# The multiphonon capture barrier for unequal curvatures

## The statement

**Lecturer:** We describe an electron polaron trap in a gate oxide, such as amorphous HfO$_2$, by a model with one lattice coordinate $z$. The total potential energies with the trap empty and with the trap filled are

$$V_1=c_1z^2,\qquad V_2=c_2(z-z_0)^2+D, \tag{1}$$

with $c_1$, $c_2$ and $z_0$ positive. The offset $D$ is the energy of the relaxed filled state minus that of the relaxed empty state, so $D<0$ means that capture releases energy. Define

$$S=c_1z_0^2,\qquad R=\sqrt{\frac{c_1}{c_2}},\qquad Q=\sqrt{1+(R^2-1)\frac{D}{S}}. \tag{2}$$

Here $S$ is an energy, while $R$ and $Q$ are pure numbers. For $R\neq1$ and real $Q$, the lower crossing of the two parabolas lies above the minimum of $V_1$ by

$$E_c=S\left[\frac{RQ-1}{R^2-1}\right]^2. \tag{3}$$

This is the capture barrier.

**Student:** I have three objections. Parabolas of different curvature can cross twice, and you have kept one crossing. The denominator vanishes at $R=1$, where the problem should be simplest. And the same atoms vibrate before and after capture, so why should the curvature change at all?

**Lecturer:** We can settle all three with two electronic states and one mode. Capture needs an initial and a final state, and a crossing needs a coordinate, so this is the smallest model for the question.

## Two states and one mode

**Lecturer:** In state 1 the electron occupies a single channel level, whose energy we take as zero, and the oxide has the elastic energy $c_1z^2$. In state 2 the electron occupies the trap site. We count each state once, without spin degeneracy, and let the trap level depend on the distortion as

$$\varepsilon(z)=\varepsilon_0-gz+bz^2. \tag{4}$$

Choose the direction of $z$ so that $g>0$, and require $c_1+b>0$. A constant tunnelling element $W>0$ couples the states. Apart from the kinetic energy of the mode, which has the same mass in both states, the Hamiltonian is

$$H(z)=\begin{pmatrix}c_1z^2 & W\\ W & c_1z^2+\varepsilon(z)\end{pmatrix}. \tag{5}$$

**Student:** That contains one spring, and you promised two.

**Lecturer:** Complete the square in the second diagonal element. It becomes $V_2$ of Eq. (1), with

$$c_2=c_1+b,\qquad z_0=\frac{g}{2c_2},\qquad D=\varepsilon_0-\frac{g^2}{4c_2}. \tag{6}$$

The linear coupling displaces the minimum. By distorting its site the electron lowers the total energy by $g^2/(4c_2)$, which is the polaron binding energy of the model. The quadratic coupling changes the curvature, because the energy of the trapped electron is part of the potential in which the atoms move. For $b<0$ the filled trap is the softer one, and $R>1$.

**Student:** Then $S$ is just the polaron binding energy under another name.

**Lecturer:** It is when $b=0$. After capture at $z=0$, relaxation releases $V_2(0)-V_2(z_0)=c_2z_0^2=S/R^2$, and that is the binding energy. After emission at $z=z_0$, relaxation releases $V_1(z_0)-V_1(0)=S$. Unequal curvatures give two relaxation energies, and our $S$ is the one measured on the empty-trap parabola.

## The crossings in closed form

**Lecturer:** The diagonal elements of $H$ are equal where $\varepsilon(z)=0$, that is, where the distortion brings the trap level into resonance with the channel level. For $b\neq0$ this quadratic equation has the roots

$$z_L=\frac{g-\Gamma}{2b}=\frac{2\varepsilon_0}{g+\Gamma},\qquad z_U=\frac{g+\Gamma}{2b},\qquad \Gamma=\sqrt{g^2-4b\varepsilon_0}. \tag{7}$$

Take $\Gamma$ real and positive for now. The second form of $z_L$ follows from $(g-\Gamma)(g+\Gamma)=4b\varepsilon_0$.

**Student:** Your labels suggest lower and upper, but surely the order depends on the sign of $b$.

**Lecturer:** The order along the axis does, but the order in energy does not. The energy at a crossing is $c_1z^2$, and $|g-\Gamma|<g+\Gamma$ for either sign of $b$. With $E_U=c_1z_U^2$ we therefore have

$$E_c=c_1z_L^2=\frac{4c_1\varepsilon_0^2}{(g+\Gamma)^2},\qquad E_U-E_c=\frac{c_1g\Gamma}{b^2}>0. \tag{8}$$

**Student:** That looks nothing like Eq. (3). You may have solved a special case.

**Lecturer:** Invert Eq. (6) and use the definitions in Eq. (2):

$$g=2c_2z_0,\qquad b=-c_2(R^2-1),\qquad \varepsilon_0=D+\frac{S}{R^2}. \tag{9}$$

Since $g^2=4c_2S/R^2$, the discriminant becomes

$$\Gamma^2=g^2\left[1+(R^2-1)\left(1+\frac{R^2D}{S}\right)\right]=g^2R^2Q^2. \tag{10}$$

Put $\Gamma=gRQ$ into the first form of $z_L$. You get $z_L=z_0(RQ-1)/(R^2-1)$, and $c_1z_L^2$ is Eq. (3). Moreover, Eq. (9) assigns values of $g$, $b$ and $\varepsilon_0$ to every pair of parabolas allowed in Eq. (1). The two-state model thus covers the whole general statement.

**Student:** The zero in the denominator is still there.

**Lecturer:** The numerator vanishes with it. The second form of $z_L$ has the common factor removed, and it gives

$$E_c=S\left[\frac{1+R^2D/S}{1+RQ}\right]^2\;\longrightarrow\;\frac{(S+D)^2}{4S}\qquad(R\to1), \tag{11}$$

because $Q\to1$ in that limit. Meanwhile $E_U-E_c=4SRQ/(R^2-1)^2$ grows without bound. The upper crossing moves off to infinity, in agreement with the resonance condition at $b=0$, which is linear and has one root.

**Student:** And if I choose $D$ so that $Q$ is imaginary?

**Lecturer:** Then $\varepsilon(z)$ has no real zero, the parabolas do not cross, and Eq. (3) defines no barrier. For $R>1$ this happens when $D<-S/(R^2-1)$, and for $R<1$ when $D>S/(1-R^2)$. At $Q=0$ the two crossings merge and the parabolas touch.

## From the crossing to the rate

**Student:** So far this is geometry. The eigenvalues of $H$ do not even cross. Why should $E_c$ govern a rate?

**Lecturer:** The eigenvalues are $c_1z^2+\varepsilon/2\pm\sqrt{\varepsilon^2/4+W^2}$, which at $z_L$ equal $E_c\pm W$. The barrier refers to the diagonal elements, and it enters the rate under three premises. First, the mode is classical and in thermal equilibrium at temperature $T$ in the initial well. Second, $W$ is weak and is treated by Fermi's golden rule. Third, the transfer changes neither the position nor the momentum of the mode. The kinetic energy then cancels from the energy balance, and the capture rate for an electron in the channel level is

$$w_c=\frac{2\pi W^2}{\hbar}\int_{-\infty}^{\infty}P_1(z)\,\delta\big(\varepsilon(z)\big)\,dz,\qquad P_1(z)=\sqrt{\frac{c_1}{\pi k_BT}}\;e^{-c_1z^2/k_BT}. \tag{12}$$

Each zero of $\varepsilon$ contributes $P_1/|\varepsilon'|$ to the integral.

**Student:** Then the upper crossing could make up for its height with a smaller slope.

**Lecturer:** The slope $\varepsilon'=-g+2bz$ equals $-\Gamma$ at $z_L$ and $+\Gamma$ at $z_U$, so the magnitudes are the same. For $\Gamma>0$,

$$w_c=\frac{2\pi W^2}{\hbar\Gamma}\sqrt{\frac{c_1}{\pi k_BT}}\left(e^{-E_c/k_BT}+e^{-E_U/k_BT}\right). \tag{13}$$

The upper crossing contributes $e^{-(E_U-E_c)/k_BT}$ times as much as the lower one, a factor smaller than one by Eq. (8). This is why the barrier is defined by the lower crossing. Along that path the lattice supplies the energy $E_c$ and receives $E_c-D$ as the filled trap relaxes. That exchange of vibrational energy is what we mean by a multiphonon transition.

**Student:** Emission starts from a well of different curvature. Does detailed balance survive?

**Lecturer:** Emission uses the same crossings, measured from the minimum of $V_2$. Its barrier is

$$E_e=E_c-D=S\left[\frac{R-Q}{R^2-1}\right]^2, \tag{14}$$

where the second form follows from $(RQ-1)^2-(R-Q)^2=(R^2-1)(Q^2-1)$. To obtain the emission rate $w_e$, replace $c_1$ by $c_2$ under the root in Eq. (13) and subtract $D$ from both crossing energies. The sum over crossings cancels in the ratio, leaving

$$\frac{w_c}{w_e}=R\,e^{-D/k_BT}=\frac{\int e^{-V_2/k_BT}\,dz}{\int e^{-V_1/k_BT}\,dz}. \tag{15}$$

This is the ratio of the partition functions, as detailed balance requires. The factor $R$ is the thermal width of the filled well divided by that of the empty well.

## Numbers

**Student:** I would like to see both routes give the same number.

**Lecturer:** Assume $c_1$ = 9 eV/Å$^2$, $b$ = −3 eV/Å$^2$, $g$ = 6 eV/Å, $\varepsilon_0$ = 1.2 eV and $W$ = 0.01 meV. These are assumed round parameters, so the results belong to the model and are not properties of HfO$_2$.

Start with the level model. Equation (7) gives $\Gamma$ = 7.099 eV/Å, with crossings at $z_L$ = 0.1832 Å and $z_U$ = −2.183 Å. Equation (8) then gives $E_c$ = 0.3021 eV.

Now take the general route. Equation (6) gives $c_2$ = 6 eV/Å$^2$, $z_0$ = 0.500 Å and $D$ = −0.300 eV. Hence $S$ = 2.25 eV, $R$ = 1.2247 and $Q$ = 0.96609, and the polaron binding energy is $S/R^2$ = 1.50 eV. Equation (3) returns $E_c$ = 0.3021 eV, the same value, and Eq. (14) gives $E_e$ = 0.6021 eV.

At $T$ = 300 K the exponent that suppresses the upper crossing is $(E_U-E_c)/k_BT$ = 1650. The capture time is $1/w_c$ = 0.0840 s, and the emission time is $1/w_e$ = 1.13 × 10⁴ s.

**Student:** What would I lose by using the equal-curvature formula anyway?

**Lecturer:** With our $S$, the expression $(S+D)^2/(4S)$ gives 0.4225 eV. That is too high, and it makes the Boltzmann factor too small by a factor of 105 at this temperature. With the binding energy $S/R^2$ in place of $S$, it gives 0.2400 eV. That is too low, and it makes the Boltzmann factor too large by a factor of 11.1.

## Can one effective relaxation energy replace two?

**Student:** Your two estimates bracket the answer. I can choose a value in between and drop $R$ altogether.

**Lecturer:** For the two barriers at this value of $D$ you can, although the ratio of the rates in Eq. (15) keeps the factor $R$. Take $S_*=(\sqrt{E_c}+\sqrt{E_e})^2$, which is 1.757 eV here. Since $D=E_c-E_e$, it satisfies $(S_*+D)^2/(4S_*)=E_c$ and $(S_*-D)^2/(4S_*)=E_e$, so it reproduces both barriers.

Now let a gate bias shift $\varepsilon_0$, and with it $D$, while $c_1$, $g$ and $b$ stay fixed. Differentiating $\varepsilon(z_L)=0$ gives $dz_L/dD=1/\Gamma$, and Eq. (7) gives $d\Gamma/dD=-2b/\Gamma$. Using $\Gamma+2bz_L=g$, we find

$$\frac{dE_c}{dD}=\frac{2c_1z_L}{\Gamma},\qquad \frac{d^2E_c}{dD^2}=\frac{2c_1g}{\Gamma^3}=\frac{R}{2SQ^3}. \tag{16}$$

Your formula has the constant second derivative $1/(2S_*)$, whereas $Q$ varies with $D$ whenever $R\neq1$. No constant $S_*$ can therefore reproduce the barrier over an interval of $D$. Here are four offsets, with $S_*$ held at the value fitted in the third row.

| $D$ (eV) | $z_L$ (Å) | Level model, Eq. (8) (eV) | General, Eq. (3) (eV) | $(S+D)^2/(4S)$ (eV) | $(S_*+D)^2/(4S_*)$ (eV) |
|---|---|---|---|---|---|
| -2.1 | -0.1056 | 0.1003 | 0.1003 | 0.0025 | 0.0167 |
| -1.2 | 0.0488 | 0.0214 | 0.0214 | 0.1225 | 0.0442 |
| -0.3 | 0.1832 | 0.3021 | 0.3021 | 0.4225 | 0.3021 |
| 0.6 | 0.3038 | 0.8309 | 0.8309 | 0.9025 | 0.7905 |

**Student:** The first row looks wrong. Capture releases more energy there than in the second row, yet the barrier is higher.

**Lecturer:** By Eq. (7), $z_L$ has the sign of $\varepsilon_0$, and by Eq. (16) so does $dE_c/dD$. As $D$ decreases, the barrier falls until $\varepsilon_0=0$, where the undistorted trap is resonant with the channel and $E_c=0$. This happens at $D=-S/R^2$ = −1.50 eV, whereas $(S+D)^2/(4S)$ puts the zero at $D=-S$ = −2.25 eV. Below $-S/R^2$ the undistorted trap level lies under the channel level, and the lattice must move to negative $z$, away from the polaron configuration, to restore resonance. The barrier then rises again, as in the first row, until the two crossings merge at $D=-S/(R^2-1)$ = −4.50 eV.

The offset $D$ runs along the horizontal axis of the plot, which compares the barrier of Eq. (3), at fixed $S$ = 2.25 eV and $R$ = 1.2247, with the equal-curvature formula using either $S$ or $S_*$ = 1.757 eV. The true barrier vanishes at $D=-S/R^2$ and rises more steeply to the left of this point than to the right. Both equal-curvature parabolas put the zero at too negative an offset and fall well below the true barrier at the left edge, although the one with $S_*$ is exact at the fitted value $D$ = -0.3 eV.

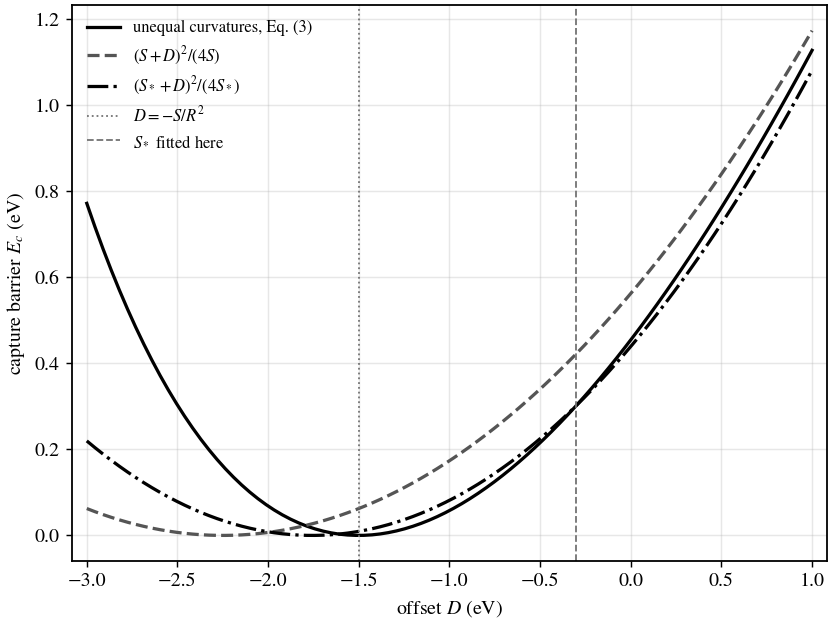

